# Fang–Howard energy in a triangular well: the hard-wall assumption

## Statement

A heavy hole of mass $m$ occupies the half-space $z>0$ of germanium and is pressed against a dielectric at $z=0$ by a uniform field of magnitude $F$. Its potential energy is $eFz$, with $e>0$. Hole energies are counted positive into the valence band, from the band edge on the germanium side of the interface.

**Hard wall.** If $\psi(0)=0$, the trial function $z\,e^{-bz/2}$ has its lowest mean energy at $b^3=12meF/\hbar^2$. With $a_1$ = 2.3381, where $-a_1$ is the first zero of the Airy function $\mathrm{Ai}$,

$$E_{\rm FH}=\frac{9}{2\cdot 12^{1/3}}\left(\frac{\hbar^2e^2F^2}{m}\right)^{1/3},\qquad E_0=\frac{a_1}{2^{1/3}}\left(\frac{\hbar^2e^2F^2}{m}\right)^{1/3}.$$

The coefficients are 1.966 and 1.856, so the trial energy lies 5.9 percent above the Airy ground level $E_0$.

**Finite wall.** Let the dielectric be a flat barrier of height $V_0$ and hole mass $m_b$. Define the length

$$\lambda=\frac{m_b}{m\kappa}=\frac{\hbar}{m}\sqrt{\frac{m_b}{2V_0}},\qquad \kappa=\frac{\sqrt{2m_bV_0}}{\hbar}.$$

The ground level becomes

$$E=E_0-eF\lambda+O(\lambda^3).$$

Let the trial function be $(z+\gamma\lambda)e^{-bz/2}$ in germanium, continued by $\gamma\lambda\,e^{\kappa z}$ in the barrier, with $b$ unchanged. Its mean energy $E_\gamma$ exceeds the new level by

$$E_\gamma-E=(E_{\rm FH}-E_0)+(1-\gamma)(1-3\gamma)\,eF\lambda+O(\lambda^2).$$

Three cases follow:

- $\gamma=0$, the unaltered hard-wall function: the excess grows by $eF\lambda$.
- $\gamma=1$, for which $\psi'/m$ at the interface, with the local mass, is $(1-b\lambda/2)/m$ in germanium and $\lambda\kappa/m_b=1/m$ in the barrier, and so matches to leading order: the excess keeps its hard-wall value to first order.
- $\gamma=2/3$, the minimum: the excess falls by $eF\lambda/3$.

These expansions hold at fixed $m$, $m_b$ and $F$ as $\lambda\to0$, that is, as $V_0\to\infty$.

## Size at a germanium/dielectric interface

The field in germanium is 5 MV/m. The model uses an assumed heavy-hole mass of 0.2 $m_e$, an assumed barrier mass of 0.4 $m_e$ and an assumed barrier height of 2 eV. The energies below are therefore those of the model.

The length $\lambda$ is 0.436 nm, and the hard-wall level is $E_0$ = 39.3 meV. The first correction is

$-eF\lambda$ = −2.18 meV,

or 5.5 percent of $E_0$ in magnitude. The hard-wall variational excess $E_{\rm FH}-E_0$ is 2.33 meV. The ratio of the wall correction to this excess, both in magnitude, is 0.94.

Numerical solution of the full matching condition, equation (1) below, gives $E$ = 37.2 meV. The next table compares the three trial functions with this level. Its second column uses the first-order formula; the last two use the full mean energy, equation (2).

| $\gamma$ | First-order excess (meV) | Full excess (meV) | Full excess relative to $E$ (percent) |
|---|---:|---:|---:|
| 0 | 4.51 | 4.50 | 12.1 |
| 2/3 | 1.60 | 1.79 | 4.83 |
| 1 | 2.33 | 2.32 | 6.24 |

## Proof

### Where the hard wall enters

Measure length in $\ell=(\hbar^2/2meF)^{1/3}$ and energy in $eF\ell=\hbar^2/(2m\ell^2)$. With $x=z/\ell$ and $\varepsilon=E/(eF\ell)$, the equation in germanium is

$$-\psi''+x\psi=\varepsilon\psi .$$

Its decaying solution is $\mathrm{Ai}(x-\varepsilon)$. The hard wall enters through the boundary condition $\mathrm{Ai}(-\varepsilon)=0$, which gives $\varepsilon=a_1$ for the ground level.

It enters the trial function through the factor $x$, which makes $x\,e^{-\beta x/2}$ vanish at the interface. Here $\beta=b\ell$. The mean energy is

$$\varepsilon_{\rm FH}(\beta)=\frac{\beta^2}{4}+\frac{3}{\beta}.$$

Setting its derivative to zero gives $\beta^3=6$, equivalent to $b^3=12meF/\hbar^2$, and the minimum $9/(2\cdot6^{1/3})$. Multiplication by $eF\ell$ gives the stated $E_{\rm FH}$.

### Shift of the level

At a finite wall, $\psi$ and $\psi'/m$ are continuous, with the local mass in each region. In the barrier the wave function decays with the constant $\kappa\sqrt{1-E/V_0}$. Put $s=\lambda/\ell$ and $\rho=m/m_b$. The definition of $\lambda$ gives $V_0/(eF\ell)=1/(\rho s^2)$, so matching requires

$$\mathrm{Ai}(-\varepsilon)\sqrt{1-\rho s^2\varepsilon}=s\,\mathrm{Ai}'(-\varepsilon).\tag{1}$$

Write $\varepsilon=a_1-\delta$. Since $\mathrm{Ai}''(y)=y\,\mathrm{Ai}(y)$, the second derivative vanishes at $y=-a_1$, and the third equals $-a_1\mathrm{Ai}'(-a_1)$. Therefore

$$\frac{\mathrm{Ai}(-a_1+\delta)}{\mathrm{Ai}'(-a_1+\delta)}=\delta+\frac{a_1}{3}\delta^3+O(\delta^4).$$

By (1) this ratio equals $s/\sqrt{1-\rho s^2\varepsilon}=s+\tfrac12\rho a_1s^3+O(s^4)$. Solving for $\delta$ gives

$$\varepsilon=a_1-s-a_1\left(\frac{\rho}{2}-\frac13\right)s^3+O(s^4).$$

The term $-s$ is the energy $-eF\lambda$. There is no term in $s^2$.

The first-order shift equals that of a hard wall moved to $z=-\lambda$ with the same linear potential extended to it: $eFz=eF(z+\lambda)-eF\lambda$ lowers each level by $eF\lambda$.

### Shift of the trial energy

Put $d=\gamma s$ and use the trial function $(x+d)e^{-\beta x/2}$ for $x>0$. In the barrier it continues as $d\,e^{\kappa\ell x}$, with $\kappa\ell=1/(\rho s)$. Kinetic and potential energy in the barrier contribute equally, and their sum is $d^2/s$. The barrier adds $\rho s d^2/2$ to the norm. Together with the integrals over germanium, the mean energy is

$$\varepsilon_\gamma=\frac{\dfrac{1}{2\beta}-\dfrac d2+\dfrac{\beta d^2}{4}+\dfrac{6}{\beta^4}+\dfrac{4d}{\beta^3}+\dfrac{d^2}{\beta^2}+\dfrac{d^2}{s}}{\dfrac{2}{\beta^3}+\dfrac{2d}{\beta^2}+\dfrac{d^2}{\beta}+\dfrac{\rho s d^2}{2}}.\tag{2}$$

At fixed $\gamma$, the term $d^2/s=\gamma^2s$ is of first order, whereas the barrier's share of the norm is of third order. Expansion gives

$$\varepsilon_\gamma=\frac{\beta^2}{4}+\frac3\beta+s\left[\frac{\beta^3}{2}(\gamma^2-\gamma)-\gamma\right]+O(s^2).$$

At $\beta^3=6$ the bracket is $3\gamma^2-4\gamma$. Since the zeroth-order energy is stationary there, readjusting $\beta$ changes the energy in second order. Subtracting $\varepsilon=a_1-s+O(s^3)$ leaves the first-order excess

$$s(3\gamma^2-4\gamma+1)=s(1-\gamma)(1-3\gamma).$$

Its minimum, at $\gamma=2/3$, is $-s/3$. The trial function then has a mismatch in $\psi'/m$ at the interface, but it is continuous, which suffices for its mean energy to be an upper bound on the ground level. 

The excess $E_\gamma-E$ is plotted against $\gamma$, from the full mean energy (2) and from the first-order formula, for a field of 5 MV/m, a barrier of 2 eV, masses $m$ = 0.2 $m_e$ and $m_b$ = 0.4 $m_e$, and $b$ kept at its hard-wall value. Both curves have their minimum near $\gamma=2/3$, where the full excess is the larger of the two. They lie below the hard-wall excess $E_{\rm FH}-E_0$ only between about $\gamma=1/3$ and $\gamma=1$.

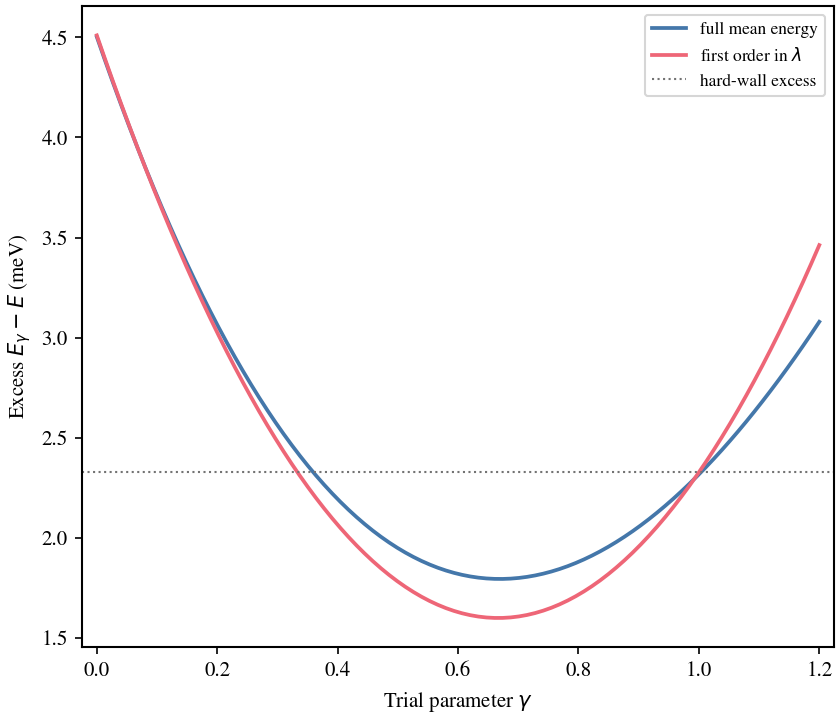

